# Reading an amplifier from its noise: a sample-and-hold stage at 77 K

A single-stage transconductor holds a voltage on a capacitive feedback network. From a few readings you will infer three parameters: its total load $C_0$, its feedback factor $\beta$ and its noise factor $\gamma$. Cover the text below each **Predict** until you have an answer.

## The data

The readings are made up for this exercise and rounded as data are. The stage sits at $T=$ 77 K with a standard uncertainty of 0.5 K. A capacitor can be added from the output to ground. It consists of two equal units, which together give $D=$ 4.00 pF.

| Added load (pF) | Output noise, rms (µV) |
|---|---|
| 0 | $v_0=$ 46.3 |
| 2 | $v_m=$ 30.3 |
| 4.00 | $v_1=$ 24.0 |

Two further readings belong to the same bias and temperature:

- With no added load, the output relaxes after a small step with time constant $\tau_0=$ 1.88 ns.
- A separate open-loop reading gives the transconductance $g_m=$ 2.00 mA/V.

The relative standard uncertainties, rounding included, are $r_v=$ 0.5 % for each noise reading, $r_D=$ 0.5 % for $D$, $r_\tau=$ 1.0 % for $\tau_0$ and $r_g=$ 1.0 % for $g_m$. All errors are taken as independent.

The noise readings contain the amplifier's output noise alone. Each is the standard deviation over a hold so long compared with the time constant that the time variance is taken as the ensemble variance.

## Step 1: find the equation of motion

Let $C_f$ connect the output to the amplifier's input node, and let $C_g$ connect that node to ground. In hold the switches are open and nothing leaks, so the charge on the input node is fixed. For fluctuations $v_x$ of the input node and $v$ of the output,

$$C_f(v_x-v)+C_g v_x=0,\qquad v_x=\beta v,\qquad \beta=\frac{C_f}{C_f+C_g}.$$

The charge frozen in at the sampling instant shifts the mean output and adds nothing to the variance within one hold.

The transconductor draws a current $g_m v_x$ from the output and has infinite output resistance. Its noise current $i_n$ flows into the output. With a capacitance $C_L$ from output to ground, current balance reads

$$C_L\dot v+C_f(\dot v-\dot v_x)=-g_m v_x+i_n .$$

**Predict:** which single capacitance multiplies $\dot v$ once $v_x$ is eliminated?

Inserting $v_x=\beta v$ gives

$$C\dot v=-\beta g_m v+i_n,\qquad C=C_L+(1-\beta)C_f .$$

This $C$ is the total load. A capacitor added from output to ground raises $C_L$, and hence $C$, by its own value. It leaves $\beta$ unchanged, because $\beta$ contains $C_f$ and $C_g$ alone. Without noise the output decays as $e^{-t/\tau}$ with

$$\tau=\frac{C}{\beta g_m}.$$

## Step 2: integrate the noise

The noise current is white, with one-sided spectral density $4kT\gamma g_m$; this defines $\gamma$. Here $k$ is Boltzmann's constant, and one-sided means that the variance is the integral over positive frequencies $f$.

**Predict:** if $g_m$ doubles while $\gamma$, $\beta$ and $C$ stay fixed, does the output variance double, halve or stay the same?

The equation of motion gives the transfer function $1/(\beta g_m+2\pi \mathrm{i} fC)$ from noise current to output voltage. Therefore

$$\overline{v^2}=\int_0^\infty\frac{4kT\gamma g_m}{(\beta g_m)^2+(2\pi fC)^2}\,df .$$

Using $\int_0^\infty df/(a^2+b^2f^2)=\pi/(2ab)$ with $a=\beta g_m$ and $b=2\pi C$, the integral becomes $4kT\gamma g_m/(4\beta g_m C)$, so

$$\boxed{\overline{v^2}=\frac{\gamma kT}{\beta C}}$$

The variance stays the same. Doubling $g_m$ halves the output density at low frequency, $4kT\gamma/(\beta^2 g_m)$, and doubles the noise bandwidth, $\beta g_m/(4C)$. Their product does not contain $g_m$.

## Step 3: infer the load

**Predict:** which function of the rms noise should be plotted against added load to give a straight line?

For an added load $C_a$,

$$\frac{1}{\overline{v^2}}=\frac{\beta}{\gamma kT}\,(C_0+C_a).$$

The inverse variance is linear in $C_a$. The unknown prefactor cancels in the ratio of the two end readings:

$$\rho=\frac{v_0^2}{v_1^2}=\frac{C_0+D}{C_0},\qquad C_0=\frac{D}{\rho-1}.$$

The data give $\rho=$ 3.72 and $C_0=$ 1.470 pF.

The middle reading has not been used, so it can test the straight line. Since its added load is $D/2$, its inverse variance should be the mean of the other two:

$$v_p=\sqrt{\frac{2}{v_0^{-2}+v_1^{-2}}}.$$

**Predict:** compute $v_p$ before comparing it with the table.

The result is $v_p=$ 30.1 µV, against a reading of 30.3 µV. To judge the gap, differentiate $\ln v_p$:

$$d\ln v_p=\frac{v_1^2\,d\ln v_0+v_0^2\,d\ln v_1}{v_0^2+v_1^2}.$$

Combining this error with that of $v_m$ itself gives a standard uncertainty of 0.19 µV for the difference. The gap is 0.17 µV, which is within one standard uncertainty. The test concerns the linear dependence on load; $v_p$ contains neither $\beta$ nor $\gamma$, so it cannot check them separately.

Step 3 is drawn here as inverse variance against added load, at the fixed temperature of 77 K and fixed bias. The straight line is laid through the two end readings, and the middle one falls close to it. Extended to negative $C_a$, the line reaches zero at $C_a=-C_0=$ -1.470 pF, so the load can be read from the axis.

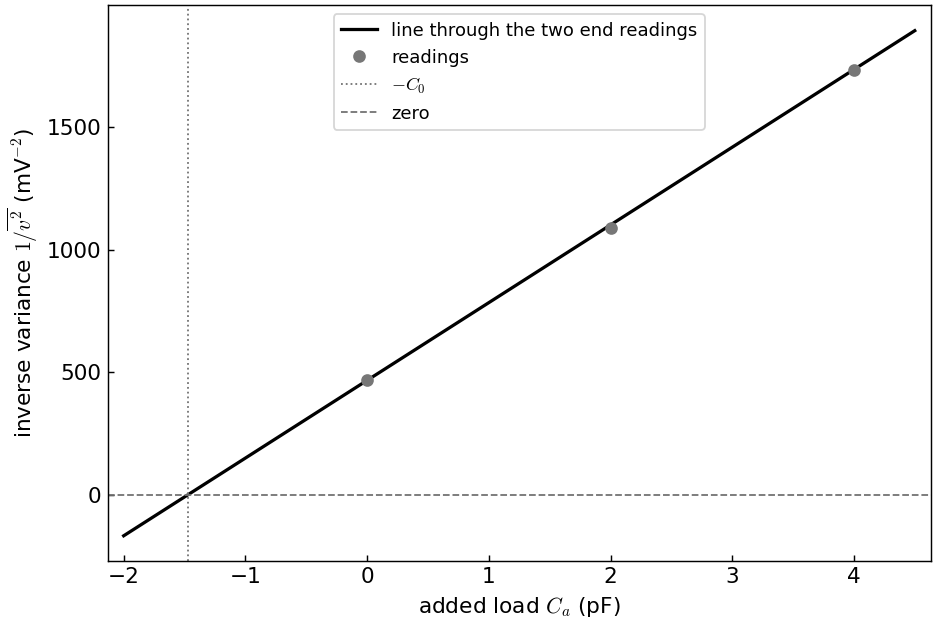

## Step 4: separate the two factors

**Predict:** can noise readings at further loads separate $\gamma$ from $\beta$?

They cannot. At fixed temperature the noise depends on these two parameters through their ratio,

$$q=\frac{\gamma}{\beta}=\frac{v_0^2C_0}{kT},$$

whatever the added load. The data give $q=$ 2.96: the output variance is that many times $kT/C_0$.

The time constant contains $\beta$ without $\gamma$, and so separates them:

$$\beta=\frac{C_0}{g_m\tau_0},\qquad
\gamma=\beta q=\frac{C_0^2v_0^2}{g_m\tau_0kT}.$$

The values are $\beta=$ 0.391 and $\gamma=$ 1.16. The transconductance, absent from the integrated noise, has returned through the time constant.

## Step 5: carry the errors through

Write a small relative error as $e$, with a subscript naming its datum: $e_0$ and $e_1$ for $v_0$ and $v_1$, and $e_D,e_g,e_\tau,e_T$ for the rest. All propagation below is to first order in these errors.

**Predict:** does a small added capacitor make $C_0$ more or less certain, if the relative noise errors stay the same?

Differentiating $\ln C_0=\ln D-\ln(\rho-1)$ gives

$$\frac{\delta C_0}{C_0}=e_D-2\eta(e_0-e_1),\qquad \eta=\frac{\rho}{\rho-1}=1+\frac{C_0}{D}.$$

A small $D$ makes $\eta$ large and $C_0$ less certain. Here $\eta=$ 1.37. The expressions for $\beta$ and $\gamma$ then give

$$\frac{\delta\beta}{\beta}=e_D-2\eta(e_0-e_1)-e_g-e_\tau,$$

$$\frac{\delta\gamma}{\gamma}=2e_D+(2-4\eta)e_0+4\eta e_1-e_g-e_\tau-e_T .$$

For independent errors, square each coefficient times its standard uncertainty and add. With $r_T$ the relative uncertainty of $T$,

$$u_C^2=8\eta^2r_v^2+r_D^2,\qquad u_\beta^2=u_C^2+r_g^2+r_\tau^2,$$

$$u_\gamma^2=\left[(4\eta-2)^2+16\eta^2\right]r_v^2+4r_D^2+r_g^2+r_\tau^2+r_T^2 .$$

Here $u_C$, $u_\beta$ and $u_\gamma$ are relative standard uncertainties. The contributions to $u_\gamma$ are:

| Datum | Contribution to $u_\gamma$ (%) |
|---|---|
| $v_0$ | 1.73 |
| $v_1$ | 2.73 |
| $D$ | 1.00 |
| $g_m$ | 1.00 |
| $\tau_0$ | 1.00 |
| $T$ | 0.65 |

Their root sum of squares is $u_\gamma=$ 3.73 %. The inferred parameters, with standard uncertainties, are

| Parameter | Value | Uncertainty |
|---|---|---|
| $C_0$ (pF) | 1.470 | 0.029 |
| $\beta$ | 0.391 | 0.010 |
| $\gamma$ | 1.16 | 0.04 |

## Step 6: avoid a tempting shortcut

Since $\gamma=\beta q$, you might combine the relative uncertainties of $\beta$ and $q$ as though they were independent.

**Predict:** would this make $u_\gamma$ too large or too small?

Both factors contain $C_0$, so they share errors. From $\ln q=\ln C_0+2\ln v_0-\ln(kT)$,

$$\frac{\delta q}{q}=e_D+(2-2\eta)e_0+2\eta e_1-e_T .$$

Multiplying the matching coefficients of $\delta\beta/\beta$ and $\delta q/q$ gives their covariance:

$$\operatorname{cov}\!\left(\frac{\delta\beta}{\beta},\frac{\delta q}{q}\right)=4\eta(2\eta-1)r_v^2+r_D^2 .$$

It is positive because $\eta>1$. The shortcut drops twice this covariance from $u_\gamma^2$, and yields 2.94 % instead of 3.73 %. It is too small.

## Try it yourself

**1.** The voltmeter's scale is wrong by the same small relative error $\epsilon$ in every noise reading. Which inferred parameters shift?

*Answer.* Set $e_0=e_1=\epsilon$. The two errors cancel in $C_0$ and $\beta$. In $\gamma$ their coefficients add to 2, so $\gamma$ shifts by the relative amount $2\epsilon$.

**2.** You can halve the standard uncertainty of one datum. Which choice improves $\gamma$ most, and what does $u_\gamma$ become?

*Answer.* Choose $v_1$, which has the largest contribution in the table. Halving its uncertainty removes three quarters of its squared contribution:

$$u_\gamma'^2=u_\gamma^2-\tfrac34(4\eta r_v)^2 .$$

This gives $u_\gamma'=$ 2.88 %.